# Maximum oscillation frequency of a FET with gate resistance

For a field-effect transistor described by $g_m$, $g_{ds}$, $C_{gs}$, $C_{gd}$ and a series gate resistance $R_g$, Mason's unilateral gain is proportional to $1/f^2$ and reaches one at

$$f_{\max}=\frac{f_T}{2\sqrt{R_g\,(g_{ds}+2\pi f_T C_{gd})}},\qquad f_T=\frac{g_m}{2\pi(C_{gs}+C_{gd})}.$$

## Premises and conventions

- The device is linear, with small signals about a fixed bias. Phasors are peak values with time factor $e^{j\omega t}$, and $\omega=2\pi f>0$.
- The source is the common terminal. Port 1 is the gate, port 2 is the drain, and currents count positive into the device.
- $C_{gs}$ joins the internal gate to the source, and $C_{gd}$ joins it to the drain. The drain carries a current $g_m v$ controlled by the internal gate voltage $v$, in parallel with $g_{ds}$.
- $R_g$ lies between the external and the internal gate. The circuit has no other elements.
- All five parameters are positive and independent of frequency.

Write $C=C_{gs}+C_{gd}$ and $\omega_T=g_m/C=2\pi f_T$. For a two-port with admittances $Y_{ik}=G_{ik}+jB_{ik}$, Mason's unilateral gain is defined as

$$U=\frac{|Y_{21}-Y_{12}|^2}{4\,(G_{11}G_{22}-G_{12}G_{21})}.$$

## Step 1: admittances with the gate resistance

Kirchhoff's current law at the internal gate and at the drain gives the admittances without $R_g$:

$$y_{11}=j\omega C,\quad y_{12}=-j\omega C_{gd},\quad y_{21}=g_m-j\omega C_{gd},\quad y_{22}=g_{ds}+j\omega C_{gd}.$$

With $R_g$ in place, $v=V_1-R_gI_1$ and $I_1=y_{11}v+y_{12}V_2$. Eliminating $I_1$ gives

$$v=\frac{V_1-R_g y_{12}V_2}{D},\qquad D=1+R_g y_{11}=1+j\omega R_gC.$$

Inserting this $v$ into $I_1$ and into $I_2=y_{21}v+y_{22}V_2$ yields

$$Y_{11}=\frac{y_{11}}{D},\quad Y_{12}=\frac{y_{12}}{D},\quad Y_{21}=\frac{y_{21}}{D},\quad Y_{22}=y_{22}-\frac{R_g\,y_{12}y_{21}}{D}.$$

The short-circuit current gain is $Y_{21}/Y_{11}=y_{21}/y_{11}$, which does not contain $R_g$. Its magnitude is

$$\left|\frac{Y_{21}}{Y_{11}}\right|=\frac{\sqrt{g_m^2+\omega^2C_{gd}^2}}{\omega C},$$

and it tends to $\omega_T/\omega$ as $\omega\to0$. Thus $f_T$ is the frequency at which this low-frequency asymptote, extended upward, equals one.

## Step 2: the numerator of $U$

The terms $-j\omega C_{gd}$ cancel in the difference:

$$Y_{21}-Y_{12}=\frac{g_m}{D},\qquad |Y_{21}-Y_{12}|^2=\frac{g_m^2}{|D|^2},\qquad |D|^2=1+\omega^2R_g^2C^2.$$

## Step 3: the denominator of $U$

Multiplying numerators and denominators by $D^*=1-j\omega R_gC$ and taking real parts gives

$$G_{11}=\frac{\omega^2R_gC^2}{|D|^2},\qquad G_{12}=-\frac{\omega^2R_gCC_{gd}}{|D|^2},\qquad G_{21}=\frac{g_m-\omega^2R_gCC_{gd}}{|D|^2}.$$

For the output conductance, $y_{12}y_{21}=-j\omega g_mC_{gd}-\omega^2C_{gd}^2$, so

$$G_{22}=g_{ds}+\frac{\omega^2R_gC_{gd}\,(C_{gd}+g_mR_gC)}{|D|^2}.$$

Let $\Delta=G_{11}G_{22}-G_{12}G_{21}$. Taking out the common factor,

$$\Delta=\frac{\omega^2R_gC}{|D|^4}\Big[Cg_{ds}|D|^2+\omega^2R_gCC_{gd}^2+\omega^2g_mR_g^2C^2C_{gd}+g_mC_{gd}-\omega^2R_gCC_{gd}^2\Big].$$

The second and fifth terms cancel. The third and fourth combine to $g_mC_{gd}(1+\omega^2R_g^2C^2)=g_mC_{gd}|D|^2$. Therefore

$$\Delta=\frac{\omega^2R_gC\,(Cg_{ds}+g_mC_{gd})}{|D|^2}>0.$$

## Step 4: the gain and its unity point

In the ratio the factor $|D|^2$ cancels:

$$U=\frac{g_m^2}{4\omega^2R_gC\,(Cg_{ds}+g_mC_{gd})}=\frac{\omega_T^2}{4\omega^2R_g\,(g_{ds}+\omega_TC_{gd})}.$$

The second form follows on dividing numerator and denominator by $C^2$. No term has been dropped, so the $1/f^2$ law holds at every positive frequency of this circuit. Setting $U=1$ and taking the positive root gives the stated $f_{\max}$, and

$$U(f)=\left(\frac{f_{\max}}{f}\right)^2.$$

## Step 5: why this frequency limits oscillation

Here an oscillation means a nonzero steady sinusoid without an external source, with the device connected at its two ports to a passive linear network. That network has an admittance matrix $M$ whose Hermitian part is positive semidefinite. Non-reciprocal networks are allowed.

Let $H=(Y+Y^\dagger)/2$. The device absorbs the mean power $\tfrac12\mathbf V^\dagger H\mathbf V$. Since

$$|Y_{21}+Y_{12}^*|^2=|Y_{21}-Y_{12}|^2+4G_{12}G_{21},$$

the determinant is

$$\det H=G_{11}G_{22}-\tfrac14|Y_{21}+Y_{12}^*|^2=\Delta\,(1-U).$$

**Above $f_{\max}$.** Here $U<1$, so $\det H>0$. Together with $G_{11}>0$ this makes $H$ positive definite. Kirchhoff's law requires $(Y+M)\mathbf V=0$, but the real part of $\mathbf V^\dagger(Y+M)\mathbf V$ is positive for every nonzero $\mathbf V$. No oscillation exists.

**At or below $f_{\max}$.** Here $\det H\le0$, so $H$ has an eigenvalue that is not positive. Let $\mathbf V$ be its eigenvector and set $\mathbf J=-Y\mathbf V$, $n=\mathbf V^\dagger\mathbf V$ and $s=\mathbf J^\dagger\mathbf V$. Then $\mathrm{Re}\,s=-\mathbf V^\dagger H\mathbf V\ge0$. Choose

$$M=\frac{\mathbf J\mathbf V^\dagger-\mathbf V\mathbf J^\dagger}{n}+\frac{s\,\mathbf V\mathbf V^\dagger}{n^2}.$$

Multiplication gives $M\mathbf V=\mathbf J$, so $(Y+M)\mathbf V=0$. The first term of $M$ is skew-Hermitian, which leaves the Hermitian part $(\mathrm{Re}\,s)\,\mathbf V\mathbf V^\dagger/n^2$. It is positive semidefinite, so $M$ is passive and the oscillation exists.

The unity point of $U$ is therefore the highest frequency at which a passive network can sustain an oscillation.

## Illustration: fin device with a resistive gate fill

Take a model fin device with gate length 16 nm. Its gate consists of equal parallel fingers, each contacted at one end. The fill has resistivity $\rho$, height $h$ and width $w=L-2t$, where $t$ is the thickness of a liner on each side. The liner is assumed to carry no current along the finger, and the contacts are assumed to have no resistance.

Assume also that the gate current is taken up uniformly along the finger length $\ell$. The current at distance $x$ from the contact is then $I_0(1-x/\ell)$. A lumped resistance $R_1$ that dissipates the same power satisfies

$$R_1=\frac{\rho}{wh}\int_0^\ell\left(1-\frac{x}{\ell}\right)^2dx=\frac{\rho\,\ell}{3wh}.$$

For $N_f$ fingers in parallel, $R_g=R_1/N_f$. The conductances and capacitances below are totals for the whole device.

| Assumed model parameter | Value |
|---|---|
| Fill resistivity $\rho$ | 500 Ω nm |
| Liner thickness $t$ | 4 nm |
| Fill height $h$ | 40 nm |
| Finger length $\ell$ | 500 nm |
| Number of fingers $N_f$ | 20 |
| $g_m$ | 20 mS |
| $g_{ds}$ | 2 mS |
| $C_{gs}$ | 10 fF |
| $C_{gd}$ | 4 fF |

The calculation proceeds as follows:

1. The fill width is 8 nm. One finger contributes $R_1$ = 260 Ω, and the device has $R_g$ = 13.0 Ω.
2. The cutoff frequency is $f_T$ = 227 GHz.
3. The feedback term is $2\pi f_TC_{gd}$ = 5.71 mS, which is larger than $g_{ds}$.
4. The result is $f_{\max}$ = 359 GHz, which is above $f_T$ for these parameters.
5. At 100 GHz the unilateral gain is $U$ = 12.9, or 11.1 dB.

Since $R_g\propto\rho$, halving the fill resistivity with all other parameters fixed multiplies $f_{\max}$ by $\sqrt2$, to 507 GHz, and leaves $f_T$ unchanged. These values belong to the model with its assumed parameters.

The unilateral gain $U$ reaches one at a higher frequency than the asymptote $(f_T/f)^2$ of the squared current gain, at 359 GHz against 227 GHz. Both are plotted against frequency together with the full $|Y_{21}/Y_{11}|^2$, with all device parameters fixed at the values above, including $\rho$ = 500 Ω nm. While $U$ keeps its $1/f^2$ slope throughout, the full current gain bends above its asymptote at high frequency and so crosses one slightly above $f_T$.

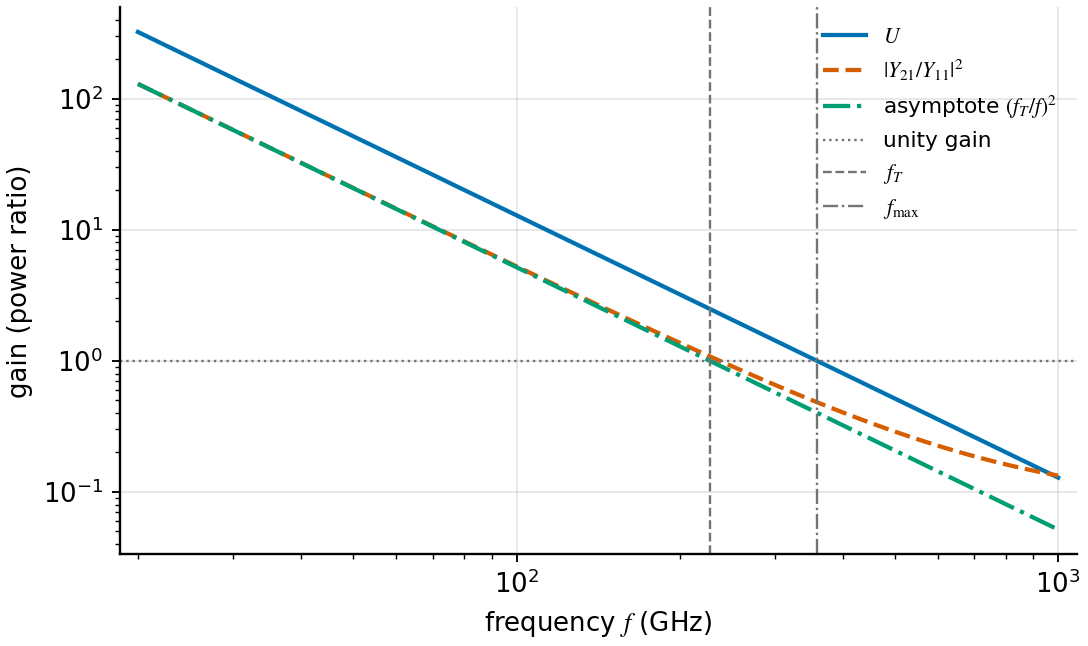

